# Ramp-rate dependence of buffer charging in a gallium nitride transistor

## Model and conventions

The buffer of a gallium nitride transistor is modelled as three plane layers between a two-dimensional electron gas and a conducting substrate. From the top down they are an undoped channel layer (thickness $d_u$, permittivity $\varepsilon_u$), a carbon-doped layer ($d_C$, $\varepsilon_C$) and a transition layer ($d_T$, $\varepsilon_T$). The results hold under the following premises.

1. The stack is laterally uniform, the fields are quasi-static, and the permittivities and the temperature are constant.
2. The channel layer and the transition layer are *blocking*: they carry no conduction current. The carbon-doped layer is *leaky*: it obeys Ohm's law with a uniform, field-independent resistivity $\rho$.
3. The electron gas and the substrate are ideal electrodes. For the gas this presupposes a sheet density $n>0$.
4. Before $t=0$ the stack is in equilibrium at zero bias, with $n=n_0$. The polarisation charges are fixed. Every field, voltage and charge below is the change from this state, so the polarisation charges enter through $n_0$.
5. The on-resistance $R_{\rm on}$ is the resistance of the electron gas at constant mobility, read with a vanishingly small lateral voltage. Thus $R_{\rm on}/R_{\rm on,0}=n_0/n$.

The coordinate $z$ points from the gas to the substrate, and fields and currents are positive along $+z$. The gas is grounded and the substrate is at the potential $-V(t)$, so $V>0$ means a negative substrate. The voltage of a layer is the potential of its upper face minus that of its lower face. The elementary charge is $q>0$. Charges and capacitances are per unit area, and the leaky layer is described by

$$C_C=\frac{\varepsilon_C}{d_C},\qquad R=\rho\,d_C ,$$

where $R$ is a resistance times an area.

## Problem 1. From the layers to a circuit

(a) Show that no volume charge builds up inside the carbon-doped layer.

(b) Show that the two blocking layers act as a single capacitance $C_b$, and relate $n$ to the sum $V_b$ of their voltages.

(c) Find the charges on the two faces of the carbon-doped layer and their rate of change in terms of its voltage $V_C$.

### Solution

(a) By Gauss's law the volume charge density in the layer is $\varepsilon_C\,\partial_zE$, and by Ohm's law the current density is $J=E/\rho$. Charge conservation gives

$$\partial_t\left(\varepsilon_C\,\partial_zE\right)=-\partial_zJ=-\frac{\varepsilon_C\,\partial_zE}{\rho\,\varepsilon_C}.$$

The volume charge is zero at $t=0$, and this homogeneous equation keeps it zero. The field in the layer is therefore uniform, $E=V_C/d_C$. The displacement there is $D_C=C_CV_C$ and the current density is $J=V_C/R$.

(b) Gauss's law and charge conservation together make the total current density $J+\partial_tD$ independent of $z$. In both blocking layers $J=0$, so their displacements change at the same rate. Both start from zero and hence share one value, which we call $Q$. Adding the two layer voltages gives

$$V_b=Q\left(\frac{d_u}{\varepsilon_u}+\frac{d_T}{\varepsilon_T}\right)=\frac{Q}{C_b},\qquad \frac1{C_b}=\frac{d_u}{\varepsilon_u}+\frac{d_T}{\varepsilon_T}. \tag{1}$$

Gauss's law at the upper electrode shows that its charge has changed by $+Q$. The gas gains positive charge by losing electrons, so

$$n=n_0-\frac{Q}{q}. \tag{2}$$

(c) The sheet charge at an interface is the displacement below it minus the displacement above it. The upper face of the leaky layer thus carries $C_CV_C-Q$ and the lower face $Q-C_CV_C$. These charges are equal and opposite, and we write them as $-\sigma$ and $+\sigma$. The conduction current delivers charge to the lower face, and none leaves through the blocking layer beneath it. Hence

$$\sigma=Q-C_CV_C,\qquad \frac{d\sigma}{dt}=\frac{V_C}{R}. \tag{3}$$

Equations (1) and (3), with $V=V_b+V_C$, describe a capacitor $C_b$ in series with the parallel pair $R$, $C_C$. The buffer as a whole stays neutral: it charges by forming a dipole, whose negative sheet faces the electron gas when $\sigma>0$.

## Problem 2. The time constant

(a) Express $V_C$ and $Q$ through the applied voltage $V$ and the redistributed charge $\sigma$.

(b) Find the equation of motion of $\sigma$, identify its time constant $\tau$, and solve it for an arbitrary bounded $V(t)$.

(c) Find the response to a voltage step of height $V_m$. Show also that any waveform with $0\le V\le V_m$ gives $Q\le C_bV_m$.

### Solution

(a) Insert $Q=C_b(V-V_C)$ into the first of equations (3). This gives $\sigma=C_bV-(C_b+C_C)V_C$, and therefore

$$V_C=\frac{C_bV-\sigma}{C_b+C_C},\qquad Q=C_sV+k\sigma , \tag{4}$$

with the abbreviations

$$k=\frac{C_b}{C_b+C_C},\qquad C_s=\frac{C_bC_C}{C_b+C_C}=(1-k)\,C_b .$$

Here $C_s$ is the series capacitance of the whole stack, and $0<k<1$. By (2) and (4), at a given applied voltage a dipole of strength $\sigma$ removes $k\sigma/q$ electrons per unit area from the gas.

(b) Substituting (4) into the second of equations (3) gives

$$\frac{d\sigma}{dt}=\frac{C_bV-\sigma}{\tau},\qquad \tau=R\,(C_b+C_C). \tag{5}$$

The two capacitances add in $\tau$ because at fixed $V$ a change of $V_C$ forces the opposite change of $V_b$, so the current through $R$ has to recharge both. Since $RC_C=\rho\varepsilon_C$, the time constant can also be written

$$\tau=\rho\,\varepsilon_C\left(1+\frac{C_b}{C_C}\right).$$

It exceeds the dielectric relaxation time $\rho\varepsilon_C$ of the layer by a factor that depends on the rest of the stack.

Multiply (5) by $e^{t/\tau}$ and integrate from $\sigma(0)=0$:

$$\sigma(t)=\frac{C_b}{\tau}\int_0^tV(t')\,e^{-(t-t')/\tau}\,dt' . \tag{6}$$

For bounded $V$ this integral is continuous in $t$, so $\sigma$ does not jump when the voltage does.

(c) For a step, (6) gives $\sigma=C_bV_m\,(1-e^{-t/\tau})$, and (4) then gives

$$Q=C_bV_m\left(1-k\,e^{-t/\tau}\right).$$

The charge starts at $C_sV_m$ and relaxes to $C_bV_m$.

The kernel in (6) is positive and its integral $\int_0^t e^{-(t-t')/\tau}dt'/\tau$ is less than 1. Any waveform with $0\le V\le V_m$ therefore has $0\le\sigma\le C_bV_m$. By (4), $Q\le C_sV_m+kC_bV_m=C_bV_m$.

## Problem 3. The linear ramp

The substrate is ramped as $V=rt$ with a constant rate $r>0$.

(a) Find $V_C(t)$, $\sigma(t)$ and $Q(t)$.

(b) Find the slope of $n$ against $V$, and split the current through the leaky layer into its conduction and displacement parts.

### Solution

(a) Differentiate $\sigma=C_bV-(C_b+C_C)V_C$ and use $d\sigma/dt=V_C/R$:

$$(C_b+C_C)\,\frac{dV_C}{dt}+\frac{V_C}{R}=r\,C_b .$$

The constant $rRC_b$ is a particular solution, and the homogeneous solution is proportional to $e^{-t/\tau}$. The initial condition $V_C(0)=0$ fixes its coefficient:

$$\boxed{V_C(t)=r\,R\,C_b\left(1-e^{-t/\tau}\right),\qquad \tau=R\,(C_b+C_C)} \tag{7}$$

Integrating $V_C/R$ over time gives the redistributed charge,

$$\sigma(t)=rC_b\left[t-\tau\left(1-e^{-t/\tau}\right)\right]. \tag{8}$$

With $RC_b=k\tau$, the charge $Q=C_b(rt-V_C)$ becomes

$$Q(t)=rC_b\left[t-k\tau\left(1-e^{-t/\tau}\right)\right]. \tag{9}$$

(b) Along the ramp $dV=r\,dt$, so (2) and (9) give

$$-q\,\frac{dn}{dV}=\frac{dQ}{dV}=C_b\left(1-k\,e^{-t/\tau}\right). \tag{10}$$

This slope is positive and grows from $C_s$ at the start towards $C_b$. The curve $n(V)$ therefore falls and bends downward.

The total current density is $dQ/dt$. By (3) and (7) its two parts in the leaky layer are

$$\frac{V_C}{R}=rC_b\left(1-e^{-t/\tau}\right),\qquad C_C\,\frac{dV_C}{dt}=rC_s\,e^{-t/\tau}.$$

Their sum is $r$ times the slope (10), as it must be. The current starts as a displacement current and passes over to conduction on the time scale $\tau$.

## Problem 4. Capacitive and redistributed sweeps

Ramps of different rates are compared at the same voltage $V$. Define the degree of redistribution $f=\sigma/(C_bV)$, the ratio of $\sigma$ to the value it would reach if $V$ were held indefinitely.

(a) Show that $f$ is an increasing function of the single variable $x=t/\tau=V/(r\tau)$, and express $V_C$ and $Q$ through it.

(b) Find the behaviour for $t\ll\tau$ and for $t\gg\tau$.

(c) For a tolerance $0<\delta<1/2$, call the sweep *capacitive* if $f<\delta$ and *redistributed* if $f>1-\delta$. Give a sufficient condition on $r$ for each case, and find the rate at which $f=1/2$.

### Solution

(a) Dividing (8) by $C_brt$ gives

$$f(x)=1-\frac{1-e^{-x}}{x}=\int_0^1\left(1-e^{-xu}\right)du . \tag{11}$$

For each $u>0$ the integrand increases with $x$ from 0 towards 1, and so does $f$. Putting $\sigma=fC_bV$ into (4) yields

$$V_C=kV\,(1-f),\qquad \frac{Q}{V}=C_s+(C_b-C_s)\,f . \tag{12}$$

At a given voltage, a slower ramp has a larger $x$. It thus leaves less voltage on the leaky layer and fewer electrons in the gas. For fixed capacitances, $r$ and $\tau$ enter (12) through the product $r\tau$: halving the resistivity has the same effect on $n(V)$ as halving the ramp rate.

(b) For $x\ll1$, expansion of the exponential gives $f=x/2+O(x^2)$. To leading order,

$$V_C\simeq\frac{C_b}{C_b+C_C}\,V,\qquad Q\simeq C_sV\qquad(t\ll\tau).$$

Neither $R$ nor $r$ appears. The stack divides the voltage as if all three layers were insulators.

For $x\gg1$ the exponentials in (7) and (9) die out, leaving

$$V_C\simeq rRC_b,\qquad Q\simeq C_b\,(V-rRC_b)\qquad(t\gg\tau).$$

The leaky layer now holds the constant voltage needed to conduct the charging current $rC_b$ of the blocking layers. Its share of the applied voltage, $V_C/V\simeq k/x$, tends to zero, and each further increment of $V$ falls across the blocking layers. The fields in those layers are $Q/\varepsilon_u$ and $Q/\varepsilon_T$. At equal $V$ they are larger in the slow limit than in the fast limit by the factor $C_b/C_s=1/(1-k)$.

(c) Using $1-e^{-xu}<xu$ in the integral of (11), and $1-e^{-x}<1$ in its closed form, gives

$$f<\frac{x}{2},\qquad 1-f<\frac1x .$$

The sweep is therefore capacitive if $x\le2\delta$ and redistributed if $x\ge1/\delta$. In terms of the rate, the sufficient conditions are

$$r\ge r_{\rm cap}=\frac{V}{2\delta\,\tau}\quad\text{(capacitive)},\qquad r\le r_{\rm red}=\frac{\delta\,V}{\tau}\quad\text{(redistributed)}. \tag{13}$$

The condition $f=1/2$ reads $x=2(1-e^{-x})$. Since $f$ is monotonic there is one positive root, $x_{1/2}$ = 1.59. The corresponding rate is $r_{1/2}=V/(x_{1/2}\tau)$.

## Problem 5. The substrate pinch-off voltage

The ramp is continued until $n$ reaches zero. Find the voltage $V_p$ at which this happens, its limits for slow and fast ramps, and the sense in which it depends on $r$.

### Solution

By (2) the condition is $Q=qn_0$. The slope (10) is at least $C_s$, so $Q$ reaches this value at a single voltage. Equation (12) shows that $C_s<Q/V<C_b$, and hence

$$V_{\rm slow}<V_p<V_{\rm fast},\qquad V_{\rm slow}=\frac{qn_0}{C_b},\qquad V_{\rm fast}=\frac{qn_0}{C_s}. \tag{14}$$

The lower bound is approached for $r\to0$, where $f\to1$, and the upper bound for $r\to\infty$, where $f\to0$. Because $Q$ increases with $V$ and, at fixed $V$, decreases with $r$, the voltage $V_p$ rises monotonically with the ramp rate.

For a finite rate put $x_p=V_p/(r\tau)$ and $a=V_{\rm slow}/(r\tau)$. Dividing (9) by $r\tau C_b$ turns the condition into

$$x_p-k\left(1-e^{-x_p}\right)=a .$$

Define $w=x_p-a-k$. The condition says $w=-ke^{-x_p}$, which is equivalent to $we^{w}=-ke^{-(a+k)}$. Since $-1<w<0$, the solution lies on the principal branch $W_0$ of the Lambert function, the inverse of $we^w$ for $w\ge-1$. Thus

$$V_p=V_{\rm slow}+r\tau\left[k+W_0\!\left(-k\,e^{-(a+k)}\right)\right]. \tag{15}$$

## Problem 6. Dynamic on-resistance after the sweep

The ramp is stopped at $V_m<V_{\rm slow}$, at the time $t_m=V_m/r$. Write $x_m=t_m/\tau$. Find the relative increase of the on-resistance, $\Delta=R_{\rm on}/R_{\rm on,0}-1$, at the moment the bias is back at zero,

(a) if the voltage is removed abruptly at $t_m$;

(b) if it is ramped back at the rate $-r$, making a triangular sweep.

(c) Find the rate that maximises $\Delta$ for the triangular sweep, and describe the recovery at zero bias.

### Solution

By Problem 2(c), $Q\le C_bV_m<qn_0$ throughout, so the gas survives and premise 3 is met. At $V=0$, equation (4) gives $Q=k\sigma$. The fraction $y$ of the electrons that is missing and the resulting increase in resistance are

$$y=\frac{k\sigma}{qn_0},\qquad \Delta=\frac{y}{1-y}. \tag{16}$$

At a fixed small lateral voltage the current is reduced by the fraction $y$, which is the current collapse of the model.

(a) The charge $\sigma$ is continuous across the voltage step and keeps the value $C_bV_mf(x_m)$. Therefore

$$y_{\rm abrupt}=k\,\frac{V_m}{V_{\rm slow}}\,f(x_m). \tag{17}$$

This grows monotonically as the ramp is slowed and tends to $kV_m/V_{\rm slow}$.

(b) For $t_m\le t\le2t_m$ the voltage is $V=rt-2r(t-t_m)$: the original ramp plus a delayed ramp of slope $-2r$. Equation (5) is linear, so the two responses of the form (8) add. At $t=2t_m$ the terms linear in time cancel, and

$$\sigma(2t_m)=rC_b\tau\left[2\left(1-e^{-x_m}\right)-\left(1-e^{-2x_m}\right)\right]=rC_b\tau\left(1-e^{-x_m}\right)^2 .$$

With $r\tau=V_m/x_m$ this gives

$$y_{\rm tri}=k\,\frac{V_m}{V_{\rm slow}}\,h(x_m),\qquad h(x)=\frac{\left(1-e^{-x}\right)^2}{x}. \tag{18}$$

Since $1-e^{-x}$ is smaller than both $x$ and 1, we have $h<x$ and $h<1/x$. The collapse after a triangular sweep thus vanishes in both limits. A fast sweep gives the dipole no time to form, and a slow sweep lets it discharge on the way back. For $x_m\ll1$, $h\simeq x_m$ is twice $f\simeq x_m/2$, because the triangle has twice the area of the rising ramp in the integral (6).

(c) Differentiation gives

$$h'(x)=\frac{e^{-x}\left(1-e^{-x}\right)}{x^2}\left(1+2x-e^{x}\right).$$

The last factor is concave, starts from zero with slope 1, and tends to $-\infty$. It therefore changes sign once for $x>0$, from positive to negative, and $h$ has a single maximum. This lies at the positive root of $e^x=1+2x$, which is $x_*$ = 1.26, where $h(x_*)$ = 0.407. Since $\Delta$ increases with $y$, the largest increase in resistance occurs at

$$r_*=\frac{V_m}{x_*\tau}. \tag{19}$$

At zero bias (5) reduces to $d\sigma/dt=-\sigma/\tau$. A time $t_r$ after the end of the sweep, an initial fraction $y_0$ has decayed to $y_0e^{-t_r/\tau}$. By (16), $\Delta$ equals a chosen level $\eta$ when $y=\eta/(1+\eta)$. If $\Delta$ starts above $\eta$, it reaches that level after

$$t_r=\tau\,\ln\frac{y_0\,(1+\eta)}{\eta}. \tag{20}$$

## Problem 7. A carbon-doped layer at room temperature

A buffer with a carbon-doped layer has $\tau$ = 100 s at room temperature and is swept to $V_m$ = 300 V. The following parameters are assumed, and the results are those of the model stack they define.

| Layer | Assumed thickness (nm) | Assumed relative permittivity |
|---|---|---|
| Channel | 300 | 10 |
| Carbon-doped | 1500 | 10 |
| Transition | 2200 | 9 |

The assumed equilibrium sheet density is $n_0$ = 8 × 10¹² cm⁻².

(a) Find the circuit elements, the resistivity implied by $\tau$, and the limits of the pinch-off voltage.

(b) With $\delta$ = 0.05, find rates that ensure a capacitive or a redistributed sweep at $V_m$.

(c) For the rates 0.1, 1, 3, 10 and 100 V/s, tabulate the state at $V_m$, the pinch-off voltage of a continued ramp, and $\Delta$ for both ways of returning to zero. Classify the sweeps.

(d) Find the triangular sweep with the largest collapse, and the time its $\Delta$ takes to fall to $\eta$ = 0.01.

### Solution

(a) Equation (1) gives $C_b$ = 3.23 nF/cm², and the leaky layer has $C_C$ = 5.90 nF/cm². Hence $k$ = 0.353 and $C_s$ = 2.09 nF/cm².

From (5), $R=\tau/(C_b+C_C)$ = 1.10 × 10¹⁰ Ω cm², so that $\rho=R/d_C$ = 7.30 × 10¹³ Ω cm. The dielectric relaxation time of the layer is $\rho\varepsilon_C$ = 64.7 s, shorter than $\tau$ by the factor $1-k$.

Equation (14) gives $V_{\rm slow}$ = 397 V and $V_{\rm fast}$ = 614 V. The sweep amplitude lies below $V_{\rm slow}$, so the gas survives at every rate and Problem 6 applies.

(b) By (13), the sweep is capacitive for rates of at least 30 V/s, that is, for rise times up to 10 s. It is redistributed for rates of at most 0.150 V/s, that is, for rise times of 2000 s or more. Half of the redistribution is complete at $V_m$ for $r_{1/2}$ = 1.88 V/s.

(c) The state at $V_m$ follows from (11) for $f$, from (7) for $V_C$, and from (2) and (9) for $n$.

| $r$ (V/s) | $t_m/\tau$ | $f$ | $V_C$ (V) | $n$ (cm⁻²) |
|---|---|---|---|---|
| 0.1 | 30 | 0.967 | 3.53 | 2.03 × 10¹² |
| 1 | 3 | 0.683 | 33.6 | 2.64 × 10¹² |
| 3 | 1 | 0.368 | 67.0 | 3.31 × 10¹² |
| 10 | 0.300 | 0.136 | 91.6 | 3.80 × 10¹² |
| 100 | 0.0300 | 0.0149 | 104 | 4.06 × 10¹² |

The pinch-off voltage follows from (15), and the two values of $\Delta$ from (16) with (17) and (18).

| $r$ (V/s) | $V_p$ (V) | $\Delta$, abrupt return (%) | $\Delta$, triangular sweep (%) |
|---|---|---|---|
| 0.1 | 401 | 34.8 | 0.898 |
| 1 | 432 | 22.3 | 8.73 |
| 3 | 482 | 10.9 | 11.9 |
| 10 | 546 | 3.77 | 6.36 |
| 100 | 605 | 0.398 | 0.783 |

The sweep at 100 V/s is capacitive. Its leaky-layer voltage lies within the fraction $\delta$ of the divider value $kV_m$ = 106 V.

The sweep at 0.1 V/s is redistributed. Its leaky-layer voltage has settled at $rRC_b$ = 3.53 V, and the increase in resistance after an abrupt return approaches the slow-ramp limit of 36.4 %.

The other three sweeps have $\delta<f<1-\delta$ and belong to neither regime.

(d) Equation (19) gives $r_*$ = 2.39 V/s, with a rise time of 126 s. By (18) this sweep leaves the gas short of 10.9 % of its electrons, and by (16) it raises the on-resistance by 12.2 %. By (20), the increase falls to $\eta$ after 240 s at zero bias.

The ramp rate $r$ is varied in the figure, which shows $\Delta$ from (16) to (18) for both ways of returning to zero, with $V_m$ = 300 V and $\tau$ = 100 s held fixed. After an abrupt return $\Delta$ grows monotonically towards 36.4 % as the ramp is slowed, whereas after a triangular sweep it peaks at $r_*$ and then falls, because the dipole discharges on the way back. For fast ramps both curves tend to zero, with the triangular sweep leaving about twice the increase of the abrupt return.

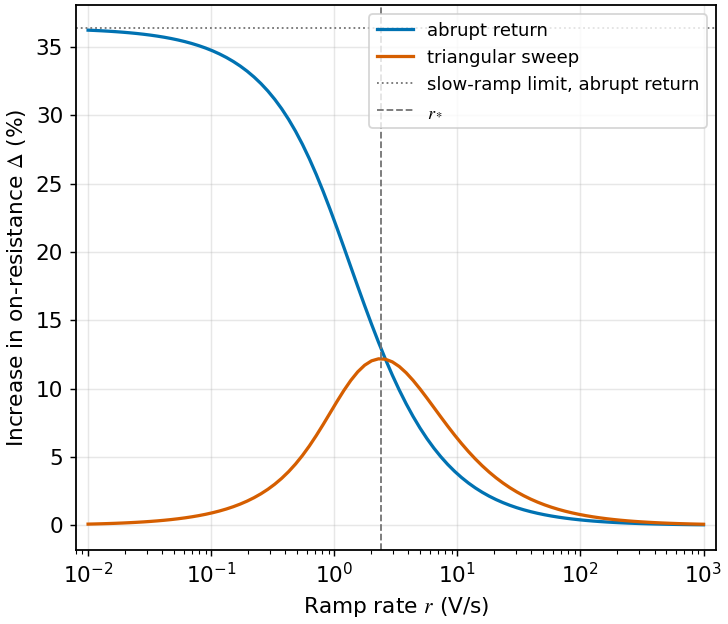

